# Solution key: Zeeman splitting of a Yb³⁺ Kramers doublet in a CaF₂ gate insulator

**System.** A (001) film of CaF₂ is the gate insulator of a model device. It contains isolated Yb³⁺ ions (4f¹³, $L=3$, $S=\tfrac12$, $J=\tfrac72$) on cation sites that are cubic without strain. The $J=\tfrac52$ levels are taken as infinitely far away. The cubic field is modelled by its fourth-order term,

$$H_c=\frac{\Delta}{60}\,(J_x^4+J_y^4+J_z^4)+\text{const},\qquad \Delta>0,$$

with $x,y,z$ along the cube axes and $z$ normal to the film. Its levels are $\Gamma_7$ at 0, $\Gamma_8$ at $\Delta$ and $\Gamma_6$ at $8\Delta/5$. Biaxial strain adds $D\,[J_z^2-J(J+1)/3]$.

**Conventions.** The Zeeman term is $\mu_B\,\mathbf B\cdot\mathbf m$ with $\mathbf m=\mathbf L+g_e\mathbf S$ and $g_e>0$. Angular momenta are in units of $\hbar$.

## (a) Derive the splitting and its invariants [5 marks]

Let $|-\rangle=T|+\rangle$ with $T^2=-1$. For a Hermitian operator with $TOT^{-1}=\eta O$, $\eta=\pm1$, antiunitarity gives

$$\langle T\psi|O|T\varphi\rangle=\eta\,\langle\varphi|O|\psi\rangle .$$

Diagonal elements therefore obey $O_{--}=\eta\,O_{++}$. For $\psi=|+\rangle$, $\varphi=|-\rangle$ the relation reads $-O_{-+}=\eta\,O_{-+}$, so the off-diagonal element vanishes for $\eta=+1$. A time-even operator is a multiple of unity in the doublet; a time-odd one is traceless.

The components of $\mathbf m$ are time-odd, hence $m_a=\tfrac12\sum_b g_{ab}\sigma_b$. The Zeeman term is $\tfrac12\mu_B(g^T\mathbf B)\cdot\boldsymbol\sigma$, and its two eigenvalues differ by

$$\boxed{\Delta E=\mu_B\sqrt{\mathbf B\cdot G\cdot\mathbf B},\qquad G_{ab}=2\,\mathrm{Tr}(m_am_b)=(gg^T)_{ab}}$$

This holds to first order in $B$, for a doublet whose distance from all other levels is large against the Zeeman energy.

A change of basis in the doublet rotates $\boldsymbol\sigma$, so $g\to gR$ with $\det R=1$. Both $G$ and

$$\det g=-4i\,\mathrm{Tr}(m_xm_ym_z)$$

stay fixed. Conversely, equal $G$ means $g'=gO$ with $O$ orthogonal. If $\det g\neq0$, equal signs of the determinants give $\det O=1$, which is a change of basis. Thus $G$ and the sign of $\det g$ contain all the basis-independent information in $g$.

## (b) Reduce the problem to dimensionless ratios [3 marks]

Within $J=\tfrac72$ the Wigner–Eckart theorem gives $\mathbf m=g_J\mathbf J$. In the state $M=\tfrac72$, which has $M_L=3$ and $M_S=\tfrac12$, this reads $3+g_e/2=\tfrac72g_J$, so

$$g_J=\frac{6+g_e}{7}=1.143.$$

Put $b=g_J\mu_BB$. The energies $\Delta$, $D$, $b$ and $k_BT$ form three independent ratios:

$$u=\frac{4D}{\Delta},\qquad v=\frac{4b}{\Delta},\qquad x=\frac{\Delta E}{2k_BT}.$$

The splitting has the form $\Delta E=\Delta\,f(u,v,\text{direction})$. By (a), $f$ is proportional to $v$ at small $v$, unless the $g$ factor along the field vanishes.

## (c) Find $G$ for any axial field [5 marks]

The axial field leaves $\{|\tfrac52\rangle,|-\tfrac32\rangle\}$ and its time-reversed partner as separate blocks. The lower state of the first is $\cos\theta\,|\tfrac52\rangle-\sin\theta\,|-\tfrac32\rangle$, with $\theta=30^\circ$ for the cubic $\Gamma_7$. Up to a constant, the block Hamiltonian is

$$H=-\frac{\Delta}{2}\left[\left(\tfrac12-u\right)\tau_z-\tfrac{\sqrt3}{2}\,\tau_x\right],$$

where $\tau_x,\tau_z$ are Pauli matrices in the block. With $w(u)=\sqrt{1-u+u^2}$ it follows that $\cos2\theta=(\tfrac12-u)/w$ and $\sin2\theta=\sqrt3/(2w)$.

The matrix elements of $\mathbf J$ give $g_z=g_J(1+4\cos2\theta)$ and $g_\perp=2\sqrt3\,g_J\sin2\theta$, or

$$\boxed{\frac{g_z}{g_J}=1+\frac{2-4u}{w},\qquad \frac{g_\perp}{g_J}=\frac3w}$$

Here $G=\mathrm{diag}(g_\perp^2,g_\perp^2,g_z^2)$ and $\det g=g_\perp^2g_z$. For a field at angle $\vartheta$ to $z$,

$$\Delta E=\mu_BB\sqrt{g_z^2\cos^2\vartheta+g_\perp^2\sin^2\vartheta}.$$

The two terms are equal at $\tan\vartheta=|g_z|/g_\perp$, the crossover between axial and transverse response.

## (d) Small and large axial field [5 marks]

For small $u$, $1/w=1+u/2+\dots$. For large $|u|$, write $w^2=(u-\tfrac12)^2+\tfrac34$ and expand in $1/u$.

| Regime | $g_z/g_J$ | $g_\perp/g_J$ |
|---|---|---|
| $\lvert u\rvert\ll1$ | $3-3u$ | $3+\tfrac32u$ |
| $u\to+\infty$ | $-3+\tfrac{3}{2u^2}$ | $3/u$ |
| $u\to-\infty$ | $5-\tfrac{3}{2u^2}$ | $3/\lvert u\rvert$ |

The first-order shifts of the three principal $g$ factors sum to zero. The leading forms of $g_\perp$, $3g_J$ and $3g_J/|u|$, meet at $|u|=1$, so the crossover lies at $|D|=\Delta/4$.

**Sign change.** Since $d(g_z/g_J)/du=-3/w^3<0$, $g_z$ has one zero, at

$$u_c=\frac12+\frac1{2\sqrt5}=0.7236.$$

For $u<u_c$, $\det g>0$; for $u>u_c$, $\det g<0$. Near the zero, $g_z/g_J\approx-\tfrac{15\sqrt5}{8}(u-u_c)$.

The factor $g_z$ falls through zero at $u_c$, while $g_\perp$ stays positive and has its maximum at $u=\tfrac12$. The curves show the full formulas of (c) for both factors, in units of $g_J$, against the axial field $u$ in the limit of small magnetic field. They cross at the cubic point $u=0$, where the response is isotropic, and at large $|u|$ only $g_z$ keeps a substantial value.

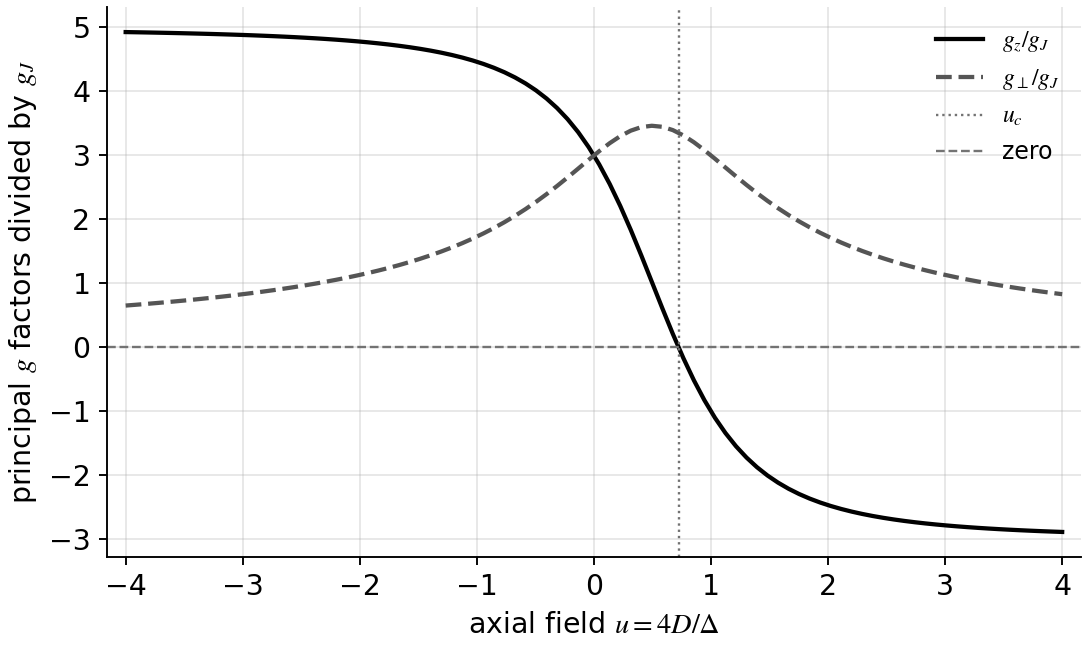

**Level order.** Measured from the cubic $\Gamma_7$ level, this doublet and the lower doublet from $|\pm\tfrac72\rangle,|\mp\tfrac12\rangle$ have energies

$$\frac{E_1}{\Delta}=\frac12-\frac u4-\frac w2,\qquad \frac{E_2}{\Delta}=\frac{13}{10}+\frac u4-\frac12\sqrt{\left(3u-\tfrac1{10}\right)^2+\tfrac7{20}}.$$

They cross at $u=-0.733$ and $u=1.49$. Between these values the $\Gamma_7$-derived doublet is the ground level, and $u_c$ lies in this interval. At a crossing the isolation premise of (a) fails.

## (e) Small and large magnetic field along $z$ [5 marks]

In the first block $J_z=\tfrac12+2\tau_z$, while the axial term contributes $2D\tau_z$. The field therefore replaces $u$ by $u+v$ in this block and by $u-v$ in its partner. To all orders in $B$ within $J=\tfrac72$, the signed splitting is

$$\boxed{E_+-E_-=b-\frac\Delta2\,[\,w(u+v)-w(u-v)\,]}$$

Reversing $B$ exchanges the blocks, so only odd powers of $B$ appear at small field:

$$E_+-E_-=g_z\mu_BB+\frac{24\,(u-\frac12)}{w^5}\,\frac{b^3}{\Delta^2}+\dots$$

- **Cubic site, small field:** $\Delta E=3b\,(1-4b^2/\Delta^2)$.
- **Cubic site, large field:** $\Delta E=b+\dfrac\Delta2-\dfrac{3\Delta}{16v^2}$. The cubic field now adds a constant offset to the free-ion slope.
- **Crossover:** the leading lines $3b$ and $b+\Delta/2$ meet at $b=\Delta/4$, that is $v=1$.
- **At $u=u_c$:** the linear term vanishes and $\Delta E=\tfrac{75}{8}\,b^3/\Delta^2$. Close to $u_c$, linear and cubic terms have equal size at $b=\Delta\sqrt{8|g_z|/(75g_J)}$. This crossover field scales as $|u-u_c|^{1/2}$.

## (f) Low and high temperature [2 marks]

In thermal equilibrium the population difference of the two levels, divided by their sum, is $P=\tanh x$. Its limits are

$$P=x-\frac{x^3}{3}\quad(x\ll1),\qquad P=1-2e^{-2x}\quad(x\gg1).$$

The leading forms $x$ and 1 meet at $x=1$, so $T^*=\Delta E/(2k_B)$, which is proportional to $B$ in the linear regime.

## (g) Numbers for the film [5 marks]

Take an assumed cubic splitting $\Delta=70$ meV, a field of 1 T and a temperature of 4 K. Results that contain $\Delta$ or the strain parameters below belong to the model.

**Unstrained site.**

- The isotropic factor is $g=3g_J=3.43$, and the linear splitting is $\Delta E=0.199$ meV.
- The relative cubic correction $4b^2/\Delta^2$ is 3.57 × 10⁻⁶, so the film is in the linear regime.
- The field crossover is at $B^*=\Delta/(4g_J\mu_B)=264$ T.
- The thermal crossover is at $T^*=1.15$ K. The chosen temperature lies above it, and $P=0.280$; the leading term $x$ gives 0.288.

**Strained film.** The surface normal to $z$ is free of stress, so $C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_\parallel=0$. Assume the linear coupling $D=c_s(\varepsilon_{zz}-\varepsilon_\parallel)$ with $c_s=200$ meV. Then

$$D=-c_s\left(1+\frac{2C_{12}}{C_{11}}\right)\varepsilon_\parallel .$$

The compiled constants are $C_{11}=164$ GPa and $C_{12}=44$ GPa (Råsander 2015). An assumed tensile strain of 0.5 % gives $D=-1.54$ meV and $u=-0.0878$.

| Field direction | $g$, full formula | $g$, first order in $u$ | $\Delta E$ (meV) |
|---|---|---|---|
| normal to film | 3.71 | 3.73 | 0.215 |
| in the plane | 3.28 | 3.28 | 0.190 |

Tension raises $g_z$ and lowers $g_\perp$, as the signs in (d) require for $u<0$.

**Reaching the sign change.** With the linear strain law, $u=u_c$ requires $\varepsilon_\parallel=-4.12$ %, a compression. There a field along $z$ splits the doublet by the cubic term alone, 5.54 × 10⁻¹⁰ eV at 1 T. In-plane fields still split it linearly, with $g_\perp=\tfrac{3\sqrt5}{2}\,g_J=3.83$.